# Trigger current of a well with distributed resistance

**Lecturer:** Take an n-well in a p-type substrate. The well tie and a p⁺ emitter inside the well are both held at the supply potential $V_{DD}$. Electrons from the substrate enter the well through its floor and leave through the tie. In terms of conventional current, the current enters at the tie, runs sideways through the well and leaves through the floor. The well potential therefore falls with distance along the current path, and the emitter junction becomes forward biased. I define the trigger current $I_{\rm trig}$ as the total collected current at which the largest forward bias along the emitter reaches a fixed turn-on voltage $V_{\rm on}$.

**Student:** Latch-up needs two transistors that hold each other on. Your definition mentions one junction.

**Lecturer:** It marks the turn-on of that junction. Whether the two transistors then sustain each other is a further condition, which this definition does not contain. The premises are:

- The state is steady, and the well has a constant sheet resistance $R_\square$.
- The potential $\varphi$ is uniform over the depth of the well.
- The collected current density $j>0$ is uniform over the floor, and the untied edges carry no current.
- The tie has no resistance of its own.
- The emitter carries no current below $V_{\rm on}$ and, unless stated otherwise, covers the point of lowest well potential.

## Problem 1: The balance equation

*Find the equation and edge conditions for the drop $u=V_{DD}-\varphi$, and show that they determine $u$.*

**Lecturer:** Let $\mathbf K$ be the lateral current per unit width. Ohm's law for the sheet gives

$$\mathbf K=-\frac{1}{R_\square}\nabla\varphi=\frac{1}{R_\square}\nabla u .$$

A patch of area $dA$ loses the current $j\,dA$ through the floor. In the steady state the lateral current must replace it, so $\nabla\cdot\mathbf K=-j$ and

$$\nabla^2u=-R_\square\, j .$$

On the tie $u=0$. On an untied edge with normal $\mathbf n$, $\mathbf n\cdot\nabla u=0$.

**Student:** Electrons come *into* the well. Why does the balance show a loss?

**Lecturer:** Because they are negative. Electrons moving up through the floor are a conventional current moving down through it. With this sign $u$ is positive inside the well, and $u$ is the forward bias of an emitter held at $V_{DD}$.

**Student:** Suppose I guess a solution that varies in one direction. What excludes another one that varies in two?

**Lecturer:** Let $w$ be the difference of two solutions. Then $\nabla^2w=0$, with $w=0$ on the tie and $\mathbf n\cdot\nabla w=0$ on the other edges. Green's identity gives

$$\int|\nabla w|^2\,dA=\oint w\,\mathbf n\cdot\nabla w\,ds=0 ,$$

since one factor vanishes on each part of the edge. Hence $w$ is constant, and its value on the tie makes it zero. A guess that meets all the conditions is the solution.

## Problem 2: A stripe as a resistor ladder

*A rectangular stripe has length $L$ from the tie to the far edge and width $W$ along the tie. Cut it into $n$ equal cells in a row. Each cell passes the current $I/n$ to the floor at its far end. Find the drop at the last cell's far end.*

**Student:** Why cut it at all? The stripe has $L/W$ squares, so its resistance is $R_\square L/W$. I would set $I R_\square L/W=V_{\rm on}$ and go home.

**Lecturer:** That equation sends the whole current through the whole length. Let us count what each resistor carries. One cell has the resistance $R_\square L/(nW)$. Resistor number $k$, counted from the tie, feeds cells $k$ to $n$, which are $n-k+1$ cells. It carries $I(n-k+1)/n$. The drops add up to

$$u_n=\sum_{k=1}^{n}\frac{R_\square L}{nW}\,\frac{I(n-k+1)}{n}
=\frac{R_\square L}{W}\,I\;\frac{n+1}{2n},$$

because the numbers $n-k+1$ run from $n$ down to 1 and sum to $n(n+1)/2$.

**Student:** With $n=1$ I get my formula back.

**Lecturer:** Yes, your formula is the ladder with a single cell. As $n\to\infty$ the collection becomes uniform, and the factor $(n+1)/(2n)$ tends to $1/2$. The far-edge drop is half of your estimate, so the current needed for a given drop is twice yours.

## Problem 3: The trigger current of the stripe

*Find the profile $u(x)$ for uniform collection, with $x$ measured from the tie, and the trigger current. Then let the emitter reach no farther than $x_e\le L$.*

**Lecturer:** The current that crosses the line at $x$ feeds the floor beyond it:

$$W\,\frac{1}{R_\square}\frac{du}{dx}=jW(L-x).$$

Integrating from $u(0)=0$ gives

$$u(x)=R_\square\, j\left(Lx-\frac{x^2}{2}\right).$$

This satisfies $u''=-R_\square j$, and its slope vanishes at $x=L$. It does not vary along the width, so no current crosses the side edges. All conditions of Problem 1 are met. With $I=jWL$ the far-edge drop is

$$u(L)=\frac{R_\square\, jL^2}{2}=\frac{R_\square L}{2W}\,I ,$$

in agreement with the ladder limit. Setting $u(L)=V_{\rm on}$ gives

$$\boxed{I_{\rm trig}=\frac{2V_{\rm on}W}{R_\square L}}$$

**Student:** Then I pull the emitter back to half the length. Half the distance, twice the trigger current?

**Lecturer:** Test it on the profile. Since $u$ rises with $x$ up to the far edge, the largest bias on the emitter sits at $x_e$. Setting $u(x_e)=V_{\rm on}$ and $I=jWL$ gives

$$I_{\rm trig}(x_e)=\frac{2V_{\rm on}WL}{R_\square\,x_e(2L-x_e)} .$$

At $x_e=L/2$ the drop is $3/4$ of its far-edge value, so the trigger current rises by a factor $4/3$.

**Student:** Why so little?

**Lecturer:** The half of the stripe next to the tie carries its own collected current and all the current for the outer half. Three quarters of the drop arises there.

## Problem 4: A second tie

*Tie the stripe along both edges of width $W$, at $x=0$ and $x=L$. Find the trigger current.*

**Student:** Two ties in parallel, so twice the current.

**Lecturer:** Each tie does take half the current, but the path also changes. Reflect the stripe about its midline. The reflected solution obeys the same equation and edge conditions, so by Problem 1 it is the same solution. The slope of $u$ therefore vanishes on the midline, and no current crosses it. Each half is a stripe of length $L/2$, tied on one side, that collects $I/2$. Problem 3 applies to it:

$$\frac{I_{\rm trig}}{2}=\frac{2V_{\rm on}W}{R_\square\,(L/2)}
\quad\Longrightarrow\quad
I_{\rm trig}=\frac{8V_{\rm on}W}{R_\square L}.$$

**Student:** Four times the one-sided value: a factor 2 from sharing the current, and another 2 from the shorter path.

**Lecturer:** Exactly those two factors. The emitter must now cover the midline, where the drop is largest.

The plot below shows the drop along the stripe for your single-resistor estimate and for uniform collection with one tie and with two, all at the same total current $I$ and the same $R_\square$, $L$ and $W$. The drop is given in units of the far-edge value for uniform collection with one tie, $R_\square LI/(2W)$. Your estimate ends at 2, the one-tie curve flattens towards 1 at the far edge, and the two-tie curve peaks at only 1/4 on the midline.

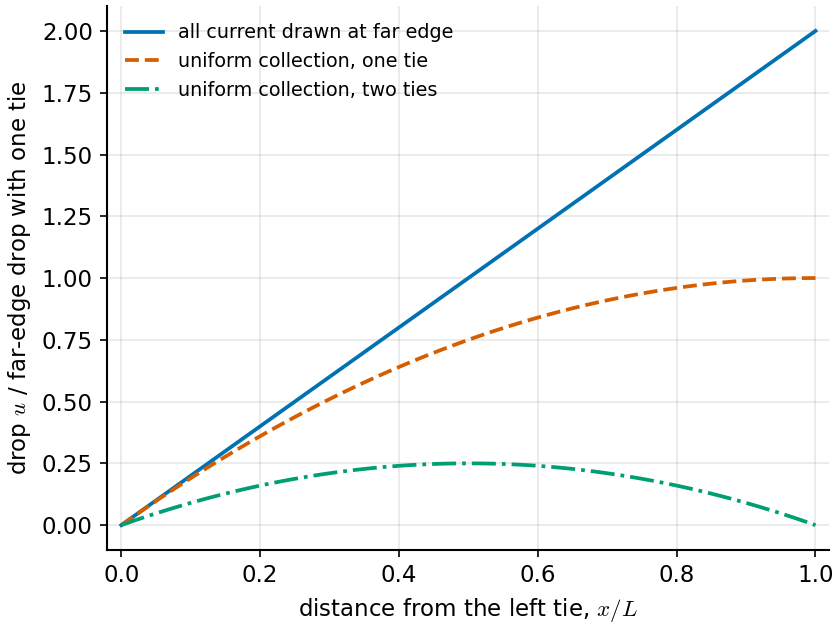

## Problem 5: A disc tied around its rim

*A circular well of radius $a$ is tied along its whole rim. Find the drop at the centre and the trigger current.*

**Lecturer:** By symmetry $u$ depends on the radius $r$. The current flowing inward across the circle of radius $r$ feeds the floor inside it:

$$2\pi r\left(-\frac{1}{R_\square}\frac{du}{dr}\right)=j\pi r^2
\quad\Longrightarrow\quad
\frac{du}{dr}=-\frac{R_\square\, jr}{2}.$$

With $u(a)=0$,

$$u(r)=\frac{R_\square\, j}{4}\left(a^2-r^2\right).$$

The drop is largest at the centre. There, with $I=j\pi a^2$,

$$u(0)=\frac{R_\square\, ja^2}{4}=\frac{R_\square I}{4\pi},
\qquad
\boxed{I_{\rm trig}=\frac{4\pi V_{\rm on}}{R_\square}}$$

**Student:** The radius has dropped out. I don't believe it. In a larger disc the current travels farther, so the drop should grow.

**Lecturer:** At fixed total current the path grows in proportion to $a$, and so does the circumference through which the current flows. The number of squares in the path stays the same.

**Student:** So a large well is as safe as a small one?

**Lecturer:** In total current, yes. In current density, no. The threshold density is

$$j_{\rm trig}=\frac{I_{\rm trig}}{\pi a^2}=\frac{4V_{\rm on}}{R_\square a^2}.$$

If the source of electrons fixes the density, doubling the radius divides the threshold density by four.

**Student:** Is this a peculiarity of the circle?

**Lecturer:** No. Enlarge any well together with its ties by a factor $\lambda$, and keep $I$ and $R_\square$. The density falls to $j/\lambda^2$. If $u(\mathbf r)$ solved the old problem, then $u(\mathbf r/\lambda)$ solves the new one, because its Laplacian is also smaller by $\lambda^2$. The largest drop is unchanged. The stripe obeys the same rule: its trigger current contains the ratio $W/L$, which enlargement preserves.

## Problem 6: A stripe of given length

*An n-well has a sheet resistance of 1000 Ω per square. A stripe of it extends 10 µm from a tie on one side to the far edge. Find the trigger current and compare it with the other arrangements.*

**Student:** You gave me neither a width nor a turn-on voltage.

**Lecturer:** Then we treat a model stripe with an assumed turn-on voltage of 0.7 V and an assumed width of 50 µm. Start with the quantity that does not need the width:

$$\frac{I_{\rm trig}}{W}=\frac{2V_{\rm on}}{R_\square L}.$$

This is 0.140 mA per micrometre of tie. Multiplying by the width gives a trigger current of 7 mA.

**Student:** Let me check it backwards. The stripe's end-to-end resistance is 200 Ω. Uniform collection counts half of it, 100 Ω. Times the trigger current, that is 0.700 V.

**Lecturer:** Which is the assumed turn-on voltage. Here are the arrangements side by side, all with the same $R_\square$ and $V_{\rm on}$, and the stripes with the same $L$ and $W$:

| Arrangement | Trigger current | Value in mA |
|---|---|---|
| All current drawn at the far edge | $V_{\rm on}W/(R_\square L)$ | 3.50 |
| Uniform collection, one tie | $2V_{\rm on}W/(R_\square L)$ | 7 |
| Same, emitter ending at $L/2$ | $8V_{\rm on}W/(3R_\square L)$ | 9.33 |
| Uniform collection, two ties | $8V_{\rm on}W/(R_\square L)$ | 28 |
| Disc tied around its rim | $4\pi V_{\rm on}/R_\square$ | 8.80 |

**Student:** The disc beats the stripe with one tie. Does a ring of contact guarantee that?

**Lecturer:** Divide the two results:

$$\frac{I_{\rm disc}}{I_{\rm stripe}}=\frac{2\pi L}{W}.$$

The disc needs the larger current when $W<2\pi L$. For this length the limit is a width of 62.8 µm, and our assumed width lies below it. A wider stripe of the same length has the higher trigger current, because its tie grows while its current path stays the same.